# Why does deuterium leave Ge(100) more slowly than the coverage settles, and can one exposure give both probabilities?

I start with a Ge(100) surface at 400 K on which every site holds one D atom, and expose it to H atoms. The total coverage (H plus D) seems to settle while much of the D is still there. Why are there two time constants? Can I get the abstraction probability and the sticking probability from a single exposure, with error bars?

These values are made up for the exercise and rounded as data are. The errors are independent standard errors and include rounding.

| Quantity | Value | Error |
|---|---|---|
| H flux per site, $\phi$ | 0.020 s⁻¹ | 5 % |
| Exposure time, $t$ | 150 s | none |
| Fraction of sites still holding D, $d$ | 0.41 | 0.01 |
| Fraction of sites empty, $u$ | 0.26 | 0.01 |

---

## Answer

Yes. The D fraction gives the abstraction probability, and the empty fraction then gives the sticking probability.

**Model.** Each site is empty or holds one H or one D. An H atom arriving at a filled site removes the adsorbed atom with probability $p$, the same for H and D, and leaves the site empty. An H atom arriving at an empty site sticks with probability $s$. Both probabilities are constant during the exposure. Thermal desorption, higher hydrides, exchange between sites and return of D from the gas are left out. Then

$$\dot d=-p\phi\,d,\qquad \dot u=p\phi(1-u)-s\phi\,u .$$

With $d(0)=1$ and $u(0)=0$,

$$d=e^{-p\phi t},\qquad u=\frac{p}{s+p}\left[1-e^{-(s+p)\phi t}\right].$$

The total coverage $1-u$ therefore tends to $\theta_\infty=s/(s+p)$ at the rate $(s+p)\phi$, while D decays at the rate $p\phi$. The difference is $s\phi$: refilling an emptied site restores coverage, but it does so with H and brings back no D.

**Inversion.** Let $n=\phi t$ be the dose per site, $x=pn$ and $y=(s+p)n$. The data give

$$x=-\ln d,\qquad \frac{u}{x}=\frac{1-e^{-y}}{y}=\int_0^1 e^{-yz}\,dz .$$

The integral falls steadily from 1 to 0 as $y$ grows from zero, so there is one positive root for $0<u/x<1$. With $r=u/x$ and the principal branch $W_0$ of the Lambert function, it is

$$y=\frac1r+W_0\!\left(-\frac{e^{-1/r}}{r}\right).$$

Here $x=$ 0.892, $r=$ 0.292 and $y=$ 3.30. With $n=$ 3, the probabilities follow from

$$p=\frac{x}{n},\qquad s=\frac{y-x}{n}.$$

The time constants are $\tau_D=t/x$ for D and $\tau_\theta=t/y$ for the total coverage. Neither they nor $\theta_\infty=1-x/y$ require the flux calibration.

The total coverage $1-u$ is plotted beside the D fraction $d$ as a function of time, both with the inferred $p=$ 0.297 and $s=$ 0.80 at a flux of 0.020 s⁻¹ per site. At 150 s, where the data were taken, the total coverage has nearly levelled off at $\theta_\infty$, while D still holds 0.41 of the sites and keeps falling.

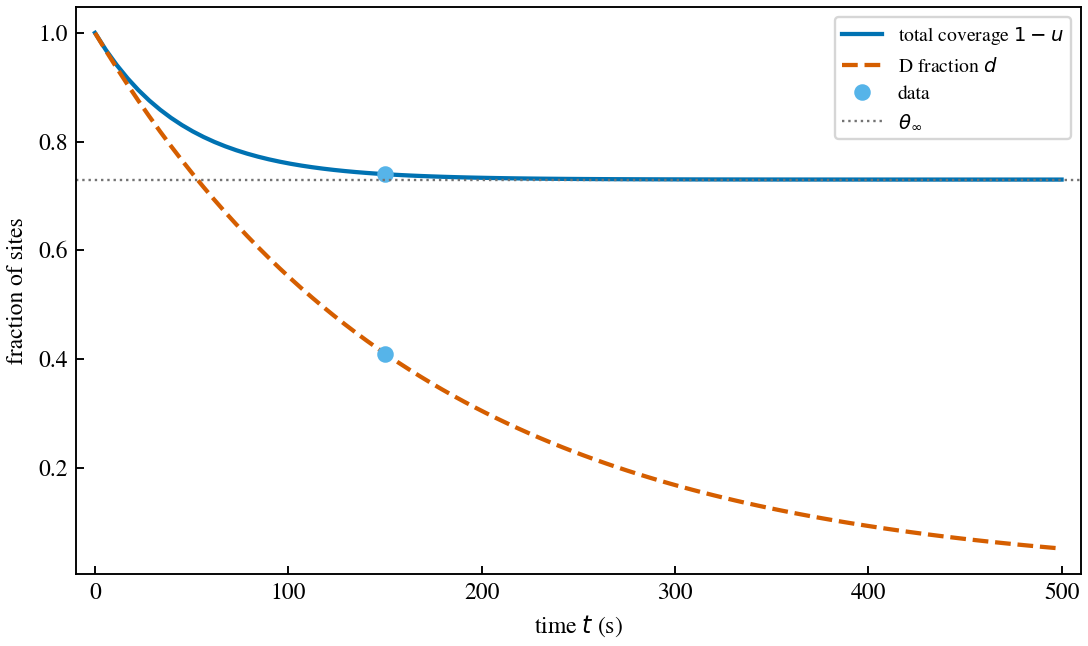

**How the errors carry through.** To first order, $\delta x=-\delta d/d$. Differentiating $uy=x(1-e^{-y})$ gives

$$y\,\delta u+u\,\delta y=(1-e^{-y})\,\delta x+x e^{-y}\,\delta y .$$

Eliminating $u$ from the coefficient of $\delta y$ gives

$$\delta y=\frac{Ky}{x}\left[(1-e^{-y})\,\delta x-y\,\delta u\right],\qquad K=\frac{1}{1-(1+y)e^{-y}} .$$

Hence

$$\delta p=-\frac{\delta d}{nd}-p\frac{\delta\phi}{\phi},$$

$$\delta s=-\frac{Ky^2}{nx}\,\delta u-\left[\frac{Ky(1-e^{-y})}{x}-1\right]\frac{\delta d}{nd}-s\frac{\delta\phi}{\phi},$$

$$\delta\theta_\infty=-K\left(\delta u+e^{-y}\frac{\delta d}{d}\right).$$

Since the errors are independent, the terms within each line add in quadrature. For $s$, they are 0.048 from the empty fraction, 0.026 from the D fraction and 0.040 from the flux. The empty fraction contributes most.

For the time constants, $\sigma_{\tau_D}=t\sigma_x/x^2$ and $\sigma_{\tau_\theta}=t\sigma_y/y^2$, with $\sigma_x=\sigma_d/d$ and $\sigma_y$ from the expression for $\delta y$.

| Inferred quantity | Value | Standard error |
|---|---|---|
| Abstraction probability $p$ | 0.297 | 0.017 |
| Sticking probability $s$ | 0.80 | 0.07 |
| Final total coverage $\theta_\infty$ | 0.730 | 0.012 |
| D time constant $\tau_D$ | 168 s | 5 s |
| Coverage time constant $\tau_\theta$ | 45.4 s | 2.5 s |

**Choosing the exposure.** For a small dose, $Ky^2\to2$, so the empty-fraction term in $\delta s$ tends to $-2\,\delta u/(pn^2)$. At fixed $\delta u$, halving an already small dose makes this term four times as large. A very short exposure therefore determines $s$ poorly: the first sites have been emptied, but few of them have had time to refill.